\section*{Height amplification of a micromasked pyramidal hillock}

An inert particle on a silicon surface protects the silicon beneath it while the surrounding floor etches away. If slow facets form at the particle's edges, the protected silicon becomes a pyramid whose height is set by a competition between two rates: the floor moves down, and the facets move inward until the particle loses its support. The derivation below gives the release time, the height at release and the condition under which that height is the greatest of the whole etch.

\subsection*{Premises and conventions}

The initial surface is the plane $z=0$, with $z$ pointing out of the silicon. Etching starts at $t=0$. The premises are:

\begin{enumerate}
\item The particle covers the square $|x|\le w$, $|y|\le w$. It is rigid, does not etch, and stays at $z=0$ until its contact area reaches zero. It then leaves the surface.
\item The open floor is flat and moves down at the constant rate $R_{100}>0$.
\item Four flat facets start at the particle's edges. Each makes the angle $A$ with the floor, where $0<A<90^\circ$, and etches at the constant rate $R_f>0$ measured along its normal.
\item Until release, the edges between facets are stable: no further plane appears there or at the contact line.
\item Etchant reaches all exposed silicon, including silicon under the overhanging particle, without changing the rates.
\end{enumerate}

The half-width $w$ is half of the particle's full width. The hillock height $h$ is the vertical distance from the surrounding floor to the highest silicon of the hillock.

\subsection*{Step 1: motion of a facet}

The facet on the $+x$ side has the outward unit normal
\begin{equation}
\mathbf n=(\sin A,\,0,\,\cos A).
\end{equation}
At $t=0$ it passes through the particle edge $x=w$, $z=0$, so its plane satisfies $x\sin A+z\cos A=w\sin A$. Etching shifts the plane by $R_f t$ against $\mathbf n$, which lowers the right-hand side by the same amount:
\begin{equation}
x\sin A+z\cos A=w\sin A-R_f t .
\end{equation}
The other three facets follow by replacing $x$ with $-x$, $y$ or $-y$.

\subsection*{Step 2: undercut and release}

Setting $z=0$ in the facet equation gives the half-width of the remaining contact area:
\begin{equation}
a(t)=w-\frac{R_f t}{\sin A}.
\end{equation}
The contact line therefore moves inward at $R_f/\sin A$. The sine appears in the denominator because a horizontal displacement $\Delta x$ of the plane corresponds to a normal displacement $\Delta x\sin A$.

All four sides retreat equally, so the contact area stays square and shrinks to a point when $a=0$. The release time is
\begin{equation}
t_r=\frac{w\sin A}{R_f}.
\end{equation}

\subsection*{Step 3: height at release}

While the particle is attached, the top of the hillock stays at $z=0$ and the floor lies at $z=-R_{100}t$. Hence
\begin{equation}
h(t)=R_{100}t,\qquad 0\le t\le t_r .
\end{equation}
The height equals the etched floor depth and increases throughout this interval. At release it reaches
\begin{equation}
H=R_{100}t_r=w\sin A\,\frac{R_{100}}{R_f}.
\end{equation}
This is the greatest height reached while the particle is attached. The amplification relative to the particle's half-width is
\begin{equation}
\frac{H}{w}=\sin A\,\frac{R_{100}}{R_f}.
\end{equation}

\subsection*{Step 4: width of the base}

The foot of the facet lies where it meets the floor. Substituting $z=-R_{100}t$ into the facet equation gives the base half-width
\begin{equation}
b(t)=w+\frac{R_{100}\cos A-R_f}{\sin A}\,t .
\end{equation}
Two motions contribute. Lowering the floor exposes more of the sloping facet and moves the foot outward, while etching of the facet moves it inward. At $t=t_r$,
\begin{equation}
b_r=w\cos A\,\frac{R_{100}}{R_f}=\frac{H}{\tan A}.
\end{equation}
The base at release is wider than the particle when $R_f<R_{100}\cos A$.

\subsection*{Step 5: check by volume balance}

Before release the hillock is a truncated pyramid. At a distance $s$ below the particle its half-width is $a+s\cot A$, so its volume above the floor is
\begin{equation}
V_h=\int_0^{R_{100}t}4\,(a+s\cot A)^2\,ds .
\end{equation}
The same volume can be followed through its boundaries. Lowering the floor adds volume at the rate $4b^2R_{100}$. The facets have the total horizontal projection $4b^2-4a^2$, hence the true area $4(b^2-a^2)/\cos A$, and their etching removes volume at $R_f$ times this area. The balance is
\begin{equation}
\frac{dV_h}{dt}=4b^2R_{100}-\frac{4(b^2-a^2)}{\cos A}R_f .
\end{equation}
To verify it, integrate the first expression to obtain $V_h=\tfrac43(b^3-a^3)\tan A$. Differentiation gives
\begin{equation}
\frac{dV_h}{dt}=4\tan A\left(b^2\frac{db}{dt}-a^2\frac{da}{dt}\right).
\end{equation}
Inserting $db/dt=(R_{100}\cos A-R_f)/\sin A$ and $da/dt=-R_f/\sin A$ reproduces the balance. The undercut and the base motion are therefore consistent with the two etch rates.

\subsection*{Step 6: what happens after release}

Release ends the protection of the summit, but it does not by itself end the growth of $h$. Let the summit now descend at a constant vertical rate $v$. Since the floor descends at $R_{100}$,
\begin{equation}
h(t)=H+(R_{100}-v)(t-t_r),\qquad t\ge t_r,
\end{equation}
as long as $h\ge0$. The sign of $R_{100}-v$ separates the cases:

\begin{itemize}
\item If $v<R_{100}$, the hillock continues to grow after release.
\item If $v=R_{100}$, its height remains $H$.
\item If $v>R_{100}$, its height falls from $H$ and reaches zero at
\begin{equation}
t_0=t_r+\frac{H}{v-R_{100}}=t_r\,\frac{v}{v-R_{100}} .
\end{equation}
\end{itemize}

Thus $H$ is the greatest height of the whole etch precisely when $v\ge R_{100}$.

If the edges and the apex remain stable after release, the four facet planes still define the summit. Setting $x=y=0$ in the facet equation gives
\begin{equation}
z_{\rm top}=\frac{w\sin A-R_f t}{\cos A}=-\frac{R_f}{\cos A}(t-t_r),
\end{equation}
so $v=R_f/\cos A$. For such a sharp pyramid, the condition $v\ge R_{100}$ becomes $R_f\ge R_{100}\cos A$. With slower facets, a stable pyramid keeps growing. A maximum at release then requires faster attack on the exposed summit, with $v\ge R_{100}$.

For process design, suppose that $v\ge R_{100}$ and that no hillock may exceed a height $h_{\max}$ at any time. Setting $H\le h_{\max}$ gives the permitted particle half-width:
\begin{equation}
w\le \frac{h_{\max}}{\sin A}\,\frac{R_f}{R_{100}} .
\end{equation}

\subsection*{Illustration: nitride residue on Si(100)}

Consider a square nitride residue of full width 200 nm on Si(100) in ethylenediamine--pyrocatechol, so $w=$ 100 nm. The model assumes that the residue is inert and that its edges follow the traces of four $\{111\}$ facets. The normals $[100]$ and $[111]$ of the cubic crystal give
\begin{equation}
\cos A=\frac{1}{\sqrt3},\qquad \sin A=\sqrt{\frac23},
\end{equation}
or $A=$ 54.7$^\circ$. The assumed etch rates are $R_{100}=$ 15 nm/s for the floor and $R_f=$ 0.5 nm/s for the facets.

The release time is
\begin{equation}
t_r=\sqrt{\frac23}\,\frac{w}{R_f},
\end{equation}
which evaluates to 163 s. The height at release is
\begin{equation}
H=\sqrt{\frac23}\,w\,\frac{R_{100}}{R_f},
\end{equation}
which evaluates to 2450 nm. This is 24.5 times the half-width of the residue. The full width of the pyramid's base is then 3460 nm.

These rates satisfy $R_f<R_{100}\cos A$. If the bare pyramid kept its sharp edges and apex, its height would therefore continue to increase, at 14.1 nm/s. If instead the exposed summit is attacked at an assumed vertical rate $v=$ 20 nm/s, then $v>R_{100}$ and $H$ is the greatest height. The hillock disappears at $t_0=$ 653 s after the start of etching. These times and dimensions belong to the model with the assumed rates.

Time $t$ runs from the start of etching to the disappearance of the attacked hillock in the plot of the height $h$ for three summit rates $v$, with $w=$ 100 nm, $R_{100}=$ 15 nm/s and $R_f=$ 0.5 nm/s held fixed. The curves coincide until release at $t_r=$ 163 s and then separate. The sharp pyramid, with $v=R_f/\cos A$, keeps growing, the hillock with $v=R_{100}$ stays at $H$, and the one with $v=$ 20 nm/s shrinks to nothing.

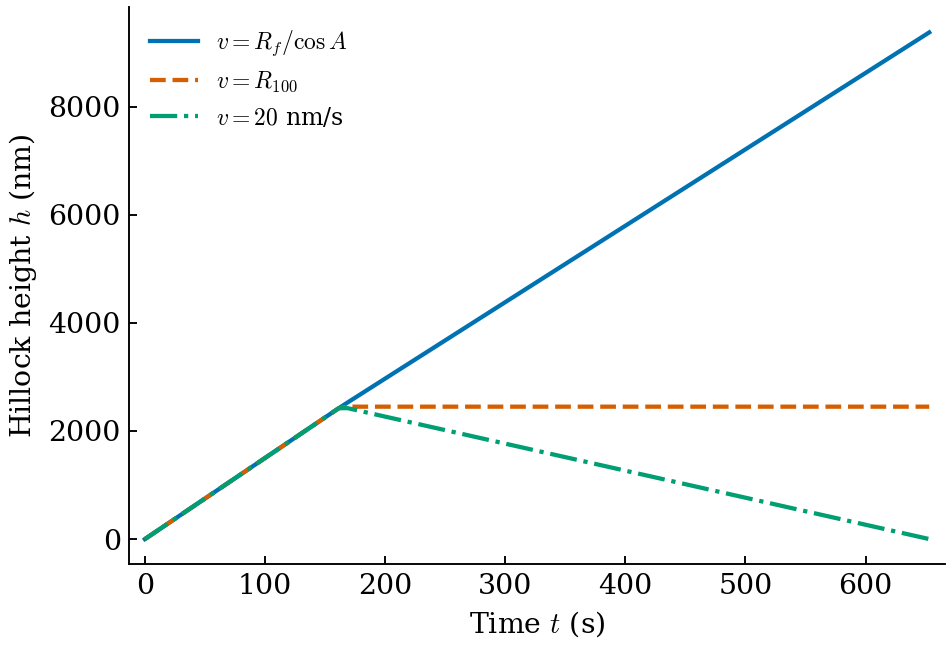

